# Solution key: Dirac-point merging and the assumption of equal site energies

**Question (10 marks).** A two-hopping model of phosphorene has one orbital per site and one electron per orbital. Hopping $t>0$ acts along zigzag chains within each of two sublayers, and $t'>0$ joins the sublayers. Orbitals are orthogonal. (a) Find the merging condition and show where equal site energies enter. (b) Let a perpendicular field put the upper sublayer at energy $+U$ and the lower at $-U$, with unchanged hoppings. Find the spectrum. (c) Derive the first corrections to gap and merging condition. (d) Evaluate them.

## (a) Where the assumption enters (2 marks)

Let $a$ be the period along the chains and $b$ the period across them, which spans one chain of each sublayer. Define

$$\alpha=\tfrac12k_xa,\quad \theta=k_yb,\quad T=2t\cos\alpha,\qquad |\alpha|\le\tfrac{\pi}{2},\ |\theta|\le\pi,$$

so that $T\ge0$. With equal site energies, set to zero, a two-site cell suffices. Its Hamiltonian has zero diagonal and off-diagonal element $f=t'+Te^{i\varphi}$, so $E=\pm|f|$. **The assumption enters in this zero diagonal and in the two-site cell.**

A zero needs $e^{i\varphi}=-1$ and $T=t'$, hence $\cos\alpha=t'/2t$. The two solutions $\pm\alpha$ merge at $\alpha=0$, an M point of the two-site cell, when $t'=2t$. For $t'>2t$ the gap is $2(t'-2t)$.

## (b) Spectrum with unequal sublayers (4 marks)

Each sublayer contains both sublattices, so $\pm U$ is not a sublattice potential. The cell now has four sites, ordered $A_1,B_1$ (upper), $A_2,B_2$ (lower):

$$H=\begin{pmatrix}U&T&0&t'e^{-i\theta}\\T&U&t'&0\\0&t'&-U&T\\t'e^{i\theta}&0&T&-U\end{pmatrix}.$$

With $p=E-U$ and $q=E+U$, expansion of the determinant gives

$$\det(E-H)=(p^2-T^2)(q^2-T^2)-2t'^2pq+t'^4-2T^2t'^2\cos\theta .$$

Inserting $pq=E^2-U^2$ and $p^2+q^2=2E^2+2U^2$ leaves a quadratic in $E^2$, with roots

$$E^2=U^2+T^2+t'^2\pm2T\sqrt{U^2+t'^2\cos^2(\theta/2)} .$$

Two levels are non-negative and two non-positive, and the lower pair is filled. The lower sign sets the gap. At fixed $T$ its $E^2$ is smallest at $\theta=0$, where

$$|E|=|R-T|,\qquad R=\sqrt{t'^2+U^2}.$$

Since $0\le T\le2t$, two cases follow:

- $R<2t$: zeros at $\cos\alpha=R/2t$, a pair $\pm\alpha$.
- $R\ge2t$: the minimum lies at $\alpha=0$, and the gap is $\Delta=2(R-2t)$.

The zeros therefore merge at $R=2t$, which replaces $t'=2t$.

## (c) First corrections (2 marks)

For $U\ll t'$, $R=t'+U^2/2t'+\dots$, so in the gapped case

$$\boxed{\Delta=2(t'-2t)+\frac{U^2}{t'}+\dots}$$

For $U<2t$ the merging value of $t'$ is

$$t'_c=\sqrt{4t^2-U^2}=2t-\frac{U^2}{4t}+\dots$$

There is no linear term, so reversing the field changes neither result. The field widens the gap and lowers the merging value.

How far does the gapped region extend once the sublayers differ in energy? The plot shows the gap from the closed form of (b) against $t'/t$, with $U$ held at 0, $t$ and $3t/2$; the gap is zero up to the merging point. As $U$ grows, the gap opens at a smaller $t'$ and is larger at every $t'$ beyond that point.

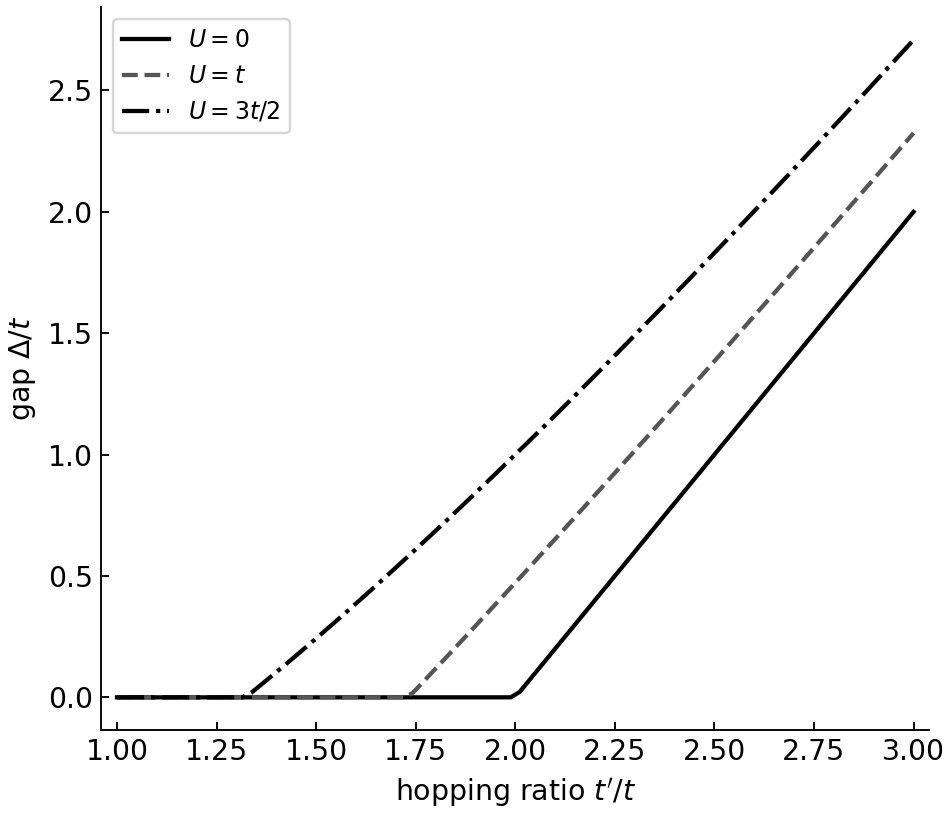

Near $\alpha=\theta=0$, the leading terms are

$$E^2\simeq(R-2t+t\alpha^2)^2+\frac{t\,t'^2}{2R}\,\theta^2 .$$

At merging this becomes $E^2\simeq t^2\alpha^4+t'^2\theta^2/4$. Scaling $\alpha\propto|E|^{1/2}$ and $\theta\propto|E|$ makes the enclosed area grow as $|E|^{3/2}$. The density of states thus keeps its $\sqrt{|E|}$ law.

## (d) Size in the phosphorene model (2 marks)

Assumed model parameters are $t=$ 1.2 eV, $t'=$ 3.7 eV and a sublayer separation $s=$ 0.2 nm. The field inside the sheet is given as $F=$ 1 V/nm. With $e$ the elementary charge,

$$U=\tfrac12eFs,$$

which is 100 meV.

| Quantity | Value |
|---|---|
| Gap with equal site energies, $2(t'-2t)$ | 2.60 eV |
| First gap correction, $U^2/t'$ | 2.703 meV |
| Gap change from the closed form, $2(R-t')$ | 2.702 meV |
| First shift of the merging value, $-U^2/4t$ | −2.08 meV |

The gap correction is 0.10 percent of the uncorrected gap. In this model, at this field, dropping the assumption changes the gap by less than one percent and leaves the sheet on the gapped side of the merging.